# How does the stray-field coupling of two Co layers respond to a change?

**Setting.** Two identical square Co layers, each with side $w$ = 100 nm and thickness $t$ = 3 nm, lie face to face across a Cu spacer of thickness $s$ = 2 nm. Each layer is uniformly magnetised along $+x$, in its plane, with an assumed magnetisation $M$ = 1.4 × 10⁶ A/m. The spacer carries no magnetisation, and magnetostatic coupling alone is considered.

**Question.** How does the mean field of one layer in the other change, in sign and size, if

- **A.** the spacer grows to 4 nm;
- **B.** both magnetisations turn to $+z$, the layer normal;
- **C.** every length doubles;
- **D.** the upper layer slides along $x$ by 1000 nm, and then by 2000 nm?

## The kernel

Take two identical cuboid cells with sides $d_x,d_y,d_z$, volume $V=d_xd_yd_z$ and centre separation $(x,y,z)$. The convention is $\langle H_x\rangle=-N_{xx}M$ for a source magnetised along $x$. Integrating the point kernel $-\partial_x^2(1/4\pi R)$, with $R=\sqrt{x^2+y^2+z^2}$, over the source cell and averaging over the other gives

$$N_{xx}=-\frac{1}{4\pi V}\,\delta_x^2\delta_y^2\delta_z^2 f,\qquad \delta_x^2f=f(x+d_x)-2f(x)+f(x-d_x),$$

$$\begin{aligned}f={}&\tfrac y2(z^2-x^2)\,\mathrm{asinh}\frac{y}{\sqrt{x^2+z^2}}+\tfrac z2(y^2-x^2)\,\mathrm{asinh}\frac{z}{\sqrt{x^2+y^2}}\\&-xyz\arctan\frac{yz}{xR}+\tfrac16(2x^2-y^2-z^2)R.\end{aligned}$$

This works because $\partial_y^2\partial_z^2f=1/R$, and a second difference is a weighted integral of a second derivative: $\delta_y^2F=\int_{-d_y}^{d_y}(d_y-|\eta|)\,F''(y+\eta)\,d\eta$. Where an argument of $f$ vanishes, $f$ takes its limit.

Here each layer is one cell, with $d_x=d_y=w$, $d_z=t$ and separation $(0,0,Z)$, $Z=t+s$. Applying the integral form in $y$ and $z$ leaves

$$N_{xx}=\frac{1}{2\pi V}\int_{-w}^{w}\!d\eta\int_{-t}^{t}\!du\,(w-|\eta|)(t-|u|)\left[\frac1{R_0}-\frac1{R_w}\right],$$

with $R_a=\sqrt{a^2+\eta^2+(Z+u)^2}$. Since $R_0<R_w$, $N_{xx}$ is positive: the field opposes the source magnetisation.

## Predict by reasoning

**A. Thicker spacer: same sign, weaker.** The derivative of the bracket with respect to $Z$ is $-(Z+u)(R_0^{-3}-R_w^{-3})$, which is negative because $Z>t$. For the size, take $t\ll Z\ll w$. The $R_0$ term then gives $\partial N_{xx}/\partial Z\approx-t/(\pi wZ)$, so

$$\Delta N_{xx}\approx-\frac{t}{\pi w}\ln\frac{Z_{\rm new}}{Z_{\rm old}}.$$

This estimate is −0.00321.

**B. Normal magnetisation: opposite sign, twice the size.** Between separate cells $\nabla^2(1/R)=0$, so $N_{xx}+N_{yy}+N_{zz}=0$. The square shape gives $N_{yy}=N_{xx}$. Hence $N_{zz}=-2N_{xx}$, and the field now points along the source magnetisation.

**C. All lengths doubled: no change in field.** $f$ is homogeneous of degree 3, so the factor 8 in the differences cancels the factor 8 in $V$. The interaction energy for parallel magnetisations, $E=\mu_0M^2VN_{xx}$, grows eightfold with $V$.

**D. Large slide: opposite sign, then one eighth.** For $R$ much larger than the sides, each $\delta_i^2$ tends to $d_i^2\partial_i^2$, and the kernel tends to that of a dipole:

$$N_{xx}\to\frac{V}{4\pi}\,\frac{R^2-3x^2}{R^5}.$$

With $x\gg Z$ this is negative and falls as $x^{-3}$. The estimate for the first slide is −4.77 × 10⁻⁶, and doubling the slide divides it by 8.

The plot below shows the mean field along the source magnetisation, times $\mu_0$, against the slide $x$, with $w$ = 100 nm, $t$ = 3 nm, $s$ = 2 nm and $M$ = 1.4 × 10⁶ A/m held fixed. At short slides the field from the differences of $f$ lies above the dipole limit; as the slide grows, the two curves merge into the $x^{-3}$ fall.

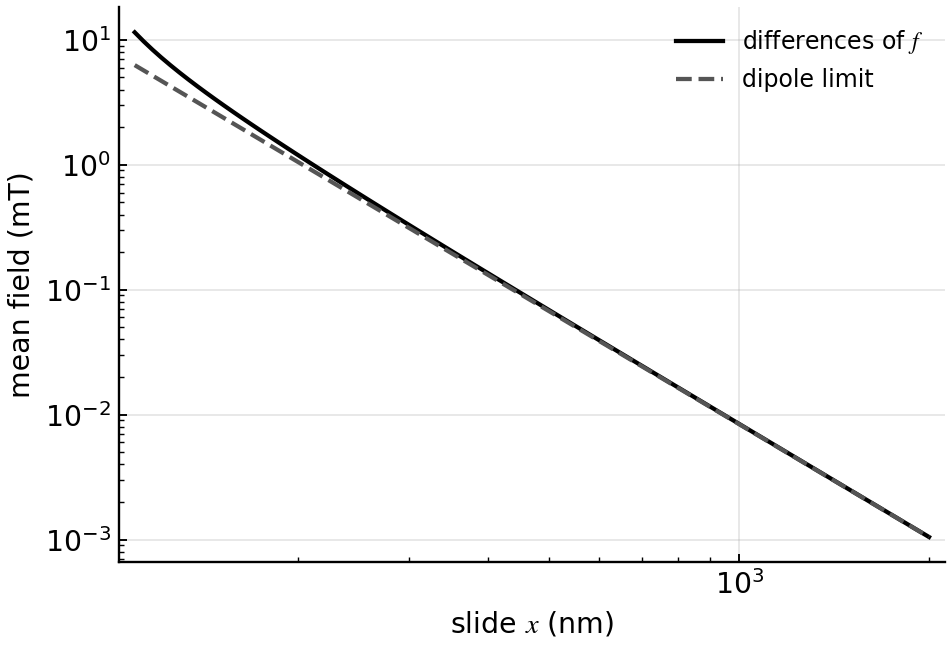

Rounding responds the other way. Along a fixed direction $f$ grows as $R^3$, while its sixfold difference falls as $V^2/R^3$. At fixed relative precision of $f$, the relative error of $N_{xx}$ therefore scales as $R^6/V^2$, and doubling the distance multiplies it by 64.

## Check by calculation

The differences of $f$ give the values below. For B the component is $N_{zz}$, obtained by exchanging the roles of $x$ and $z$ in $f$ and in the cell sides. The field is the mean component along the source magnetisation, times $\mu_0$.

| Case | $N$ | Field (mT) |
|---|---|---|
| Start | 0.0220 | −38.7 |
| A: spacer 4 nm | 0.0188 | −33.1 |
| B: along $z$ | −0.0440 | 77.4 |
| C: lengths doubled | 0.0220 | −38.7 |
| D: slide 1000 nm | −4.80 × 10⁻⁶ | 0.00844 |
| D: slide 2000 nm | −5.98 × 10⁻⁷ | 0.00105 |

- **A:** the change in $N_{xx}$ is −0.00318, within a tenth of the estimate.
- **B:** the ratio to the start is −2.00.
- **C:** the energy rises from 10.1 eV to 81.2 eV.
- **D:** the two slides differ by a factor of 8.03.

For the rounding, consider the central term of the differences, which has weight 8 in magnitude. Rounding its $f$ to 53 binary digits shifts it by at most a fraction $2^{-53}$. The resulting bound on this term's contribution to the relative error of $N_{xx}$ is 1.6 × 10⁻⁷ for the first slide and 1.1 × 10⁻⁵ for the second, a ratio of 64.2.